# Piezoelectric matrices by direct inspection and threefold rotation

## Statement

A stress applied to a crystal at zero electric field produces the electric displacement $D_i=d_{ijk}\sigma_{jk}$. The indices 1, 2, 3 refer to right-handed Cartesian axes $x,y,z$, repeated Latin indices are summed, and tension is positive. The index pairs 11, 22, 33, 23, 31, 12 are numbered $\mu=1,\dots,6$, and the piezoelectric matrix is defined by

$$d_{i\mu}=d_{ijk}\quad(\mu=1,2,3),\qquad d_{i\mu}=2d_{ijk}\quad(\mu=4,5,6).\tag{1}$$

Point symmetry reduces this matrix to the following forms.

**Class $\bar43m$** (axes along the cube edges), one constant:

$$\begin{pmatrix}0&0&0&d_{14}&0&0\\0&0&0&0&d_{14}&0\\0&0&0&0&0&d_{14}\end{pmatrix}\tag{2}$$

**Class $6m m$** (sixfold axis along $z$), three constants:

$$\begin{pmatrix}0&0&0&0&d_{15}&0\\0&0&0&d_{15}&0&0\\d_{31}&d_{31}&d_{33}&0&0&0\end{pmatrix}\tag{3}$$

**Class $32$** (threefold axis along $z$, a twofold axis along $x$), two constants:

$$\begin{pmatrix}d_{11}&-d_{11}&0&d_{14}&0&0\\0&0&0&0&-d_{14}&-2d_{11}\\0&0&0&0&0&0\end{pmatrix}\tag{4}$$

**Class $3m$** (threefold axis along $z$, a mirror normal to $x$), four constants:

$$\begin{pmatrix}0&0&0&0&d_{15}&-2d_{22}\\-d_{22}&d_{22}&0&d_{15}&0&0\\d_{31}&d_{31}&d_{33}&0&0&0\end{pmatrix}\tag{5}$$

**Longitudinal response.** For a unit vector $\mathbf n$, the component of $\mathbf D$ along $\mathbf n$ per unit uniaxial stress along $\mathbf n$, at zero field, is

$$d_L(\mathbf n)=d_{ijk}\,n_in_jn_k.\tag{6}$$

The same quantity is the extension along $\mathbf n$ per unit electric field along $\mathbf n$, at zero stress.

## Premises

**Linear response.** The crystal is a homogeneous single domain at constant temperature. The field $E_i$ and the symmetric stress $\sigma_{jk}$ are static and uniform. The displacement $D_i$ and the small strain $\varepsilon_{jk}$ are counted from the state without field and stress. They follow as $D_i=-\partial G/\partial E_i$ and $\varepsilon_{jk}=-\partial G/\partial\sigma_{jk}$ from a quadratic Gibbs energy per unit volume,

$$G=-\tfrac12S_{jklm}\sigma_{jk}\sigma_{lm}-\tfrac12\kappa_{ij}E_iE_j-d_{ijk}E_i\sigma_{jk},$$

where $S$ is the compliance and $\kappa$ the permittivity. Since the stress is symmetric, we take $d_{ijk}=d_{ikj}$, which leaves 18 components. Differentiation shows that one tensor governs the direct and the converse effect:

$$D_i=d_{ijk}\sigma_{jk}\quad(E=0),\qquad\varepsilon_{jk}=d_{ijk}E_i\quad(\sigma=0).\tag{7}$$

**Tensor character.** The field is a polar vector, the stress a second-rank tensor and $G$ a scalar. Under an orthogonal change of axes $a_{il}=\mathbf e'_i\cdot\mathbf e_l$, proper or improper, the coefficients therefore become

$$d'_{ijk}=a_{il}a_{jm}a_{kn}d_{lmn}.\tag{8}$$

**Neumann's principle.** If $a$ belongs to the point group of the crystal, then $d'_{ijk}=d_{ijk}$. A tensor unchanged by two operations is unchanged by their product, so it suffices to impose this condition for a set of generators.

**The groups.** Let $m_x$ be the mirror $(x,y,z)\to(-x,y,z)$ and $2_x$ the rotation $(x,y,z)\to(x,-y,-z)$. The threefold rotation about $z$ generates class $3$. Together with $2_x$ it generates $32$, and together with $m_x$ it generates $3m$. The sixfold rotation about $z$ and $m_x$ generate $6m m$. The group $\bar43m$ consists of the 24 operations that permute the three coordinates and reverse an even number of their signs.

## Proof

### 1. The matrix as a polynomial

In the sum $d_{ijk}\sigma_{jk}$ each shear stress occurs twice, as in $d_{i23}\sigma_{23}+d_{i32}\sigma_{32}=2d_{i23}\sigma_{23}$. With $\sigma_\mu=\sigma_{jk}$ and the factors of (1), the direct effect thus reads $D_i=\sum_\mu d_{i\mu}\sigma_\mu$. The converse effect reads $\varepsilon_\mu=d_{i\mu}E_i$, where $\varepsilon_\mu=\varepsilon_{jk}$ for $\mu\le3$ and $\varepsilon_\mu=2\varepsilon_{jk}$, the engineering shear strain, for $\mu\ge4$.

For two arbitrary vectors $\mathbf u$ and $\mathbf v$ define the scalar $F(\mathbf u,\mathbf v)=d_{ijk}u_iv_jv_k$. The mixed products of $\mathbf v$ also occur twice, so

$$F=u_i\left(d_{i1}v_1^2+d_{i2}v_2^2+d_{i3}v_3^2+d_{i4}v_2v_3+d_{i5}v_3v_1+d_{i6}v_1v_2\right).\tag{9}$$

The 18 matrix elements are the coefficients of 18 linearly independent monomials, with the factors of 2 already included.

By (8), $d'_{ijk}u_iv_jv_k=F(a^T\mathbf u,a^T\mathbf v)$. A group contains $a^T=a^{-1}$ whenever it contains $a$. Neumann's principle is therefore equivalent to

$$F(a\mathbf u,a\mathbf v)=F(\mathbf u,\mathbf v)\tag{10}$$

for all $\mathbf u$, $\mathbf v$ and every operation $a$ of the group. The problem is to find the invariant polynomials of the form (9).

### 2. Direct inspection

An operation that permutes coordinates and changes their signs sends each monomial of (9) into plus or minus one monomial. Comparing coefficients in (10) then gives two rules. A monomial sent into its own negative has coefficient zero. Two monomials sent one into the other have equal or opposite coefficients, according to the sign acquired.

The inversion reverses all three factors of every monomial, so a centrosymmetric crystal has $d_{i\mu}=0$.

The mirror $m_x$ gives one minus sign for each index 1. It removes the eight elements in which this index occurs an odd number of times:

$$d_{11},\ d_{12},\ d_{13},\ d_{14},\ d_{25},\ d_{26},\ d_{35},\ d_{36}.$$

The rotation $2_x$ is $m_x$ followed by the inversion, so it gives each monomial the opposite sign to that given by $m_x$. It keeps these eight elements and removes the other ten.

### 3. Class $\bar43m$

The group contains twofold rotations about $x$, $y$ and $z$. By step 2, a surviving component must contain each of the indices 1, 2 and 3 an odd number of times. With three indices available, each occurs once, and

$$F=d_{14}u_1v_2v_3+d_{25}u_2v_3v_1+d_{36}u_3v_1v_2.$$

The threefold rotation about $[111]$ permutes the coordinates cyclically and carries each of these monomials into the next. Hence $d_{14}=d_{25}=d_{36}$, and

$$F=d_{14}\left(u_1v_2v_3+u_2v_3v_1+u_3v_1v_2\right).\tag{11}$$

This polynomial is unchanged by every permutation of the coordinates and by the reversal of any two signs. It is therefore invariant under all 24 operations, which proves (2).

### 4. The threefold rotation about $z$

A rotation through $2\pi/3$ about $z$ mixes $x$ and $y$, so it sends a monomial of (9) into a sum of monomials. Inspection becomes possible again in the variables

$$u_\pm=u_1\pm iu_2,\qquad v_\pm=v_1\pm iv_2.$$

Turning the vectors through an angle $\beta$ about $z$ multiplies $u_\pm$ and $v_\pm$ by $e^{\pm i\beta}$ and leaves $u_3$ and $v_3$ unchanged. The change of variables is invertible. A new basis of 18 monomials is thus obtained by multiplying one of $u_+,u_-,u_3$ by one of the six quadratic products of $v_+,v_-,v_3$.

Each new monomial is multiplied by $e^{iq\beta}$, where $q$ is the number of its plus indices less the number of its minus indices. The values of $q$ are:

| | $v_+^2$ | $v_+v_3$ | $v_+v_-$ | $v_3^2$ | $v_-v_3$ | $v_-^2$ |
|---|---|---|---|---|---|---|
| $u_+$ | 3 | 2 | 1 | 1 | 0 | −1 |
| $u_3$ | 2 | 1 | 0 | 0 | −1 | −2 |
| $u_-$ | 1 | 0 | −1 | −1 | −2 | −3 |

For $\beta=2\pi/3$ the factor equals 1 when $q$ is a multiple of 3, and differs from 1 otherwise. Six monomials survive: $u_3v_3^2$, $u_3v_+v_-$, $u_-v_+v_3$ and $u_+v_-v_3$ with $q=0$, and $u_+v_+^2$ and $u_-v_-^2$ with $q=\pm3$.

The first two are real, and the other four form two complex-conjugate pairs. Since $F$ is real, conjugate monomials have conjugate coefficients, and each pair contributes a real combination of its real and imaginary parts. Multiplying out gives

$$u_-v_+=u_1v_1+u_2v_2+i\,(u_1v_2-u_2v_1),$$

$$u_+v_+^2=u_1(v_1^2-v_2^2)-2u_2v_1v_2+i\left[u_2(v_1^2-v_2^2)+2u_1v_1v_2\right].$$

A real basis of the invariants is therefore

$$\begin{aligned}J_1&=u_3v_3^2,\\J_2&=u_3(v_1^2+v_2^2),\\J_3&=(u_1v_1+u_2v_2)v_3,\\J_4&=(u_1v_2-u_2v_1)v_3,\\J_5&=\operatorname{Re}(u_+v_+^2)=u_1(v_1^2-v_2^2)-2u_2v_1v_2,\\J_6&=-\operatorname{Im}(u_+v_+^2)=u_2(v_2^2-v_1^2)-2u_1v_1v_2.\end{aligned}$$

No Cartesian monomial occurs in two of them. Comparison with (9) names the six coefficients:

$$F=d_{33}J_1+d_{31}J_2+d_{15}J_3+d_{14}J_4+d_{11}J_5+d_{22}J_6.\tag{12}$$

The remaining terms of each invariant give the relations between the elements. From $J_2$ follows $d_{32}=d_{31}$, from $J_3$ follows $d_{24}=d_{15}$, and from $J_4$ follows $d_{25}=-d_{14}$. The invariant $J_5$ gives $d_{11}=-d_{12}=-d_{26}/2$, and $J_6$ gives $d_{22}=-d_{21}=-d_{16}/2$. The matrix of class $3$ is thus

$$\begin{pmatrix}d_{11}&-d_{11}&0&d_{14}&d_{15}&-2d_{22}\\-d_{22}&d_{22}&0&d_{15}&-d_{14}&-2d_{11}\\d_{31}&d_{31}&d_{33}&0&0&0\end{pmatrix}.\tag{13}$$

### 5. Classes $3m$, $32$ and $6m m$

Every term of $J_4$ and $J_5$ contains the index 1 an odd number of times. Every term of $J_1$, $J_2$, $J_3$ and $J_6$ contains it an even number of times. Step 2 therefore applies to each invariant as a whole.

- In $3m$, the mirror $m_x$ removes $J_4$ and $J_5$. Setting $d_{14}=d_{11}=0$ in (13) gives (5).
- In $32$, the rotation $2_x$ keeps $J_4$ and $J_5$ and removes the other four. This gives (4).
- In $6m m$, the sixfold rotation multiplies the monomials with $q=\pm3$ by $e^{\pm i\pi}=-1$ and so removes $J_5$ and $J_6$. The mirror removes $J_4$. What remains is (3).

In each case the surviving polynomial is invariant under the generators, so symmetry imposes no further relation. The invariants of $6m m$ all have $q=0$, and (3) is consequently unchanged by any rotation about $z$.

The form (5) depends on the stated axes. If the mirror is taken normal to $y$, the same count applied to the index 2 keeps $J_5$ in place of $J_6$. Turning the axes through $\pi$ about $z$ keeps the mirror normal to $x$ but reverses $J_6$. This changes the sign of $d_{22}$ and leaves the other three constants as they were.

### 6. Check of the number of constants

The average of the matrices of a representation over a finite group projects onto the invariants. Its trace, the average character, is their number $N$. If $a$ has eigenvalues $\lambda_j$, the quadratic products of $\mathbf v$ transform with eigenvalues $\lambda_j\lambda_k$, $j\le k$, whose sum is $\tfrac12[(\operatorname{tr}a)^2+\operatorname{tr}(a^2)]$. The factor $\mathbf u$ contributes $\operatorname{tr}a$, so the character of the 18 monomials is

$$\chi(a)=\tfrac12\operatorname{tr}a\left[(\operatorname{tr}a)^2+\operatorname{tr}(a^2)\right].$$

It equals 18 for the identity $E$, −2 for a twofold rotation $C_2$, 0 for a threefold rotation $C_3$, 4 for a sixfold rotation $C_6$, 2 for a mirror $m$ and 0 for a fourfold rotoreflection $S_4$.

| Class | Operations | $N$ |
|---|---|---|
| $3$ | $E,2C_3$ | $18/3=6$ |
| $32$ | $E,2C_3,3C_2$ | $(18-6)/6=2$ |
| $3m$ | $E,2C_3,3m$ | $(18+6)/6=4$ |
| $6m m$ | $E,2C_6,2C_3,C_2,6m$ | $(18+8-2+12)/12=3$ |
| $\bar43m$ | $E,8C_3,3C_2,6S_4,6m$ | $(18-6+12)/24=1$ |

These numbers agree with (13) and (2)–(5).

### 7. The longitudinal response

A uniaxial stress $\sigma_0$ along $\mathbf n$ has components $\sigma_{jk}=\sigma_0n_jn_k$. By (7), $n_iD_i=\sigma_0d_{ijk}n_in_jn_k$. Conversely, a field $E_i=E_0n_i$ produces along $\mathbf n$ the extension $n_jn_k\varepsilon_{jk}=E_0d_{ijk}n_in_jn_k$. This proves (6) in both meanings and shows that $d_L=F(\mathbf n,\mathbf n)$.

For $\bar43m$, equation (11) gives $d_L=3d_{14}n_1n_2n_3$. The inequality of the arithmetic and geometric means gives $n_1^2n_2^2n_3^2\le1/27$. The largest magnitude of $d_L$ is therefore $|d_{14}|/\sqrt3$, reached along the body diagonals.

For the other classes write $\mathbf n=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$, so that $n_+=e^{i\varphi}\sin\theta$. With $\mathbf u=\mathbf v=\mathbf n$, the invariants become $J_1=\cos^3\theta$, $J_2=J_3=\sin^2\theta\cos\theta$, $J_4=0$, $J_5=\sin^3\theta\cos3\varphi$ and $J_6=-\sin^3\theta\sin3\varphi$. Class $32$ thus has $d_L=d_{11}\sin^3\theta\cos3\varphi$. With $B=d_{15}+d_{31}$, class $3m$ has

$$d_L=d_{33}\cos^3\theta+B\sin^2\theta\cos\theta-d_{22}\sin^3\theta\sin3\varphi,\tag{14}$$

and $6m m$ has the same expression without the last term. Longitudinal responses therefore cannot determine $d_{14}$ in class $32$, nor separate $d_{15}$ from $d_{31}$ in $3m$ and $6m m$.

## Rotated Y cuts in class $3m$

A rotated Y cut is defined here as a plate whose normal is turned from $+y$ toward $+z$ through an angle $\psi$. With $c=\cos\psi$ and $s=\sin\psi$, the right-handed plate axes are

$$\mathbf e'_1=(1,0,0),\qquad\mathbf e'_2=\mathbf n=(0,c,s),\qquad\mathbf e'_3=(0,-s,c).$$

The Y cut has $\psi=0$ and the Z cut $\psi=\pi/2$. At fixed $\theta$, (14) takes its extreme values where $\sin3\varphi=\pm1$, and both signs occur in the $yz$ plane. This family of cuts therefore contains a direction of largest $|d_L|$ among all directions.

The response to a field along the normal is the second row of the rotated matrix. Since $F$ is a scalar, this row consists of the coefficients of $F(\mathbf n,\mathbf v)$ written in the primed components of $\mathbf v$. From (12) with $d_{11}=d_{14}=0$,

$$F(\mathbf n,\mathbf v)=d_{33}s\,v_3^2+d_{31}s\,(v_1^2+v_2^2)+d_{15}c\,v_2v_3+d_{22}c\,(v_2^2-v_1^2).$$

Substitute $v_1=v'_1$, $v_2=cv'_2-sv'_3$ and $v_3=sv'_2+cv'_3$. The coefficients of the three squares and of $v'_2v'_3$ are

$$\begin{aligned}d'_{21}&=d_{31}s-d_{22}c,\\d'_{22}&=d_{22}c^3+Bc^2s+d_{33}s^3,\\d'_{23}&=d_{22}cs^2+(d_{33}-d_{15})c^2s+d_{31}s^3,\\d'_{24}&=d_{15}c(c^2-s^2)+2(d_{33}-d_{31})cs^2-2d_{22}c^2s.\end{aligned}\tag{15}$$

No term is linear in $v'_1$, so $d'_{25}=d'_{26}=0$. The element $d'_{22}$ is $d_L$, and $d'_{24}$ is the thickness-shear coefficient. All four expressions change sign under $\psi\to\psi+\pi$, so the range $0\le\psi<\pi$ suffices.

Three kinds of special cut follow, with $\tau=\tan\psi$.

**Stationary longitudinal response.** Differentiating (15) gives

$$\frac{\partial d'_{22}}{\partial\psi}=c\left[Bc^2-3d_{22}sc-(2B-3d_{33})s^2\right].$$

This vanishes at the Z cut and, provided $2B\ne3d_{33}$ and the roots are real, at

$$\tau=\frac{-3d_{22}\pm\sqrt{9d_{22}^2+4B(2B-3d_{33})}}{2(2B-3d_{33})}.\tag{16}$$

**No thickness shear.** With $K=d_{15}-2(d_{33}-d_{31})$, the last line of (15) is $d'_{24}=c\,[d_{15}c^2-2d_{22}sc-Ks^2]$. This vanishes at the Z cut and, provided $K\ne0$ and the roots are real, at

$$\tau=\frac{-d_{22}\pm\sqrt{d_{22}^2+Kd_{15}}}{K}.\tag{17}$$

**No thickness change.** For $c\ne0$, the condition $d'_{22}=0$ is

$$d_{33}\tau^3+B\tau+d_{22}=0.\tag{18}$$

If $B$ and $d_{33}$ are positive, the left side increases monotonically from $-\infty$ to $+\infty$, and there is one such cut.

## Numerical illustration

Consider a model wafer of the lithium niobate (LiNbO₃) kind. It is assumed to have class $3m$ and the round coefficients $d_{15}$ = 70, $d_{22}$ = 20, $d_{31}$ = −1 and $d_{33}$ = 6, all in pm/V (1 pm/V = 1 pC/N). The results below belong to this model and are not data for the material.

The coefficients give $B$ = 69 pm/V and $K$ = 56 pm/V. Equation (16) yields the angles $\psi_1$ and $\psi_4$, equation (17) yields $\psi_2$ and $\psi_3$, and equation (18) yields $\psi_5$. The table lists the elements (15) in pm/V.

| Cut | $\psi$ (degrees) | $d'_{21}$ | $d'_{22}$ | $d'_{23}$ | $d'_{24}$ |
|---|---|---|---|---|---|
| Y | 0 | -20.0 | 20.0 | 0 | 70.0 |
| $\psi_1$ | 28.7 | -18.0 | 39.7 | -19.7 | 21.0 |
| $\psi_2$ | 39.2 | -16.1 | 37.0 | -18.3 | 0 |
| Z | 90 | -1.0 | 6.0 | -1.0 | 0 |
| $\psi_3$ | 123.2 | 10.1 | 17.5 | -24.3 | 0 |
| $\psi_4$ | 133.6 | 13.1 | 19.5 | -29.7 | -16.6 |
| $\psi_5$ | 163.9 | 18.9 | 0 | -17.8 | -68.2 |

Of the three stationary cuts, $\psi_1$, Z and $\psi_4$, the first has the largest $|d'_{22}|$. It therefore gives the largest longitudinal response of the model in any direction, 6.61 times $d_{33}$. The term $d_{15}c^2s$ supplies 65 percent of it, because an oblique uniaxial stress has a shear component in the crystal axes. The cut $\psi_2$ retains 93 percent of the largest response and has no thickness shear.

The maximum of $d'_{22}$ at $\psi_1$ is broad, so little of it is lost at $\psi_2$, where the steeply falling shear coefficient $d'_{24}$ crosses zero. At $\psi_5$ the roles are reversed: $d'_{22}$ vanishes while $|d'_{24}|$ is close to its largest value. The curves are the four elements (15) as functions of the cut angle $\psi$, for the model values $d_{15}$ = 70, $d_{22}$ = 20, $d_{31}$ = −1 and $d_{33}$ = 6, all in pm/V.

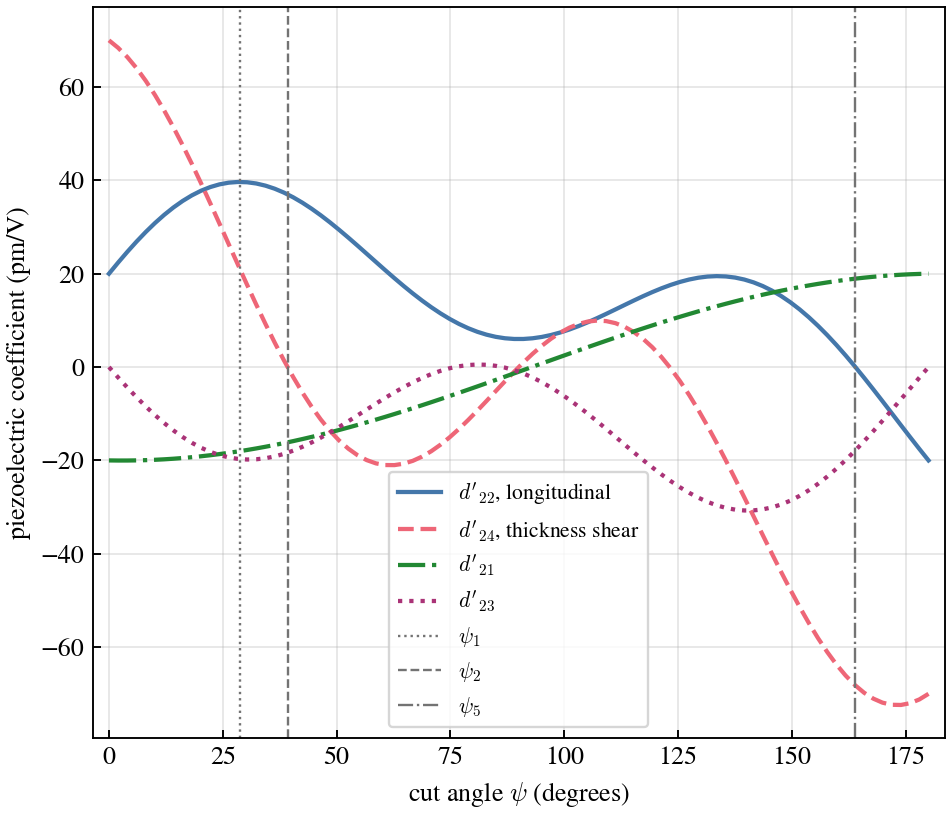

Let the wafer be a laterally unbounded, stress-free plate of thickness $\ell$ = 0.5 mm with electrodes on both faces. A voltage $U$ = 10 V, applied so that the field $U/\ell$ points along $+\mathbf n$, changes the thickness by $d'_{22}U$ and produces the engineering shear strain $d'_{24}U/\ell$. The Z cut thickens by 60 pm and the cut $\psi_1$ by 397 pm. The cut $\psi_5$ keeps its thickness and takes a shear strain of −1.36 × 10⁻⁶.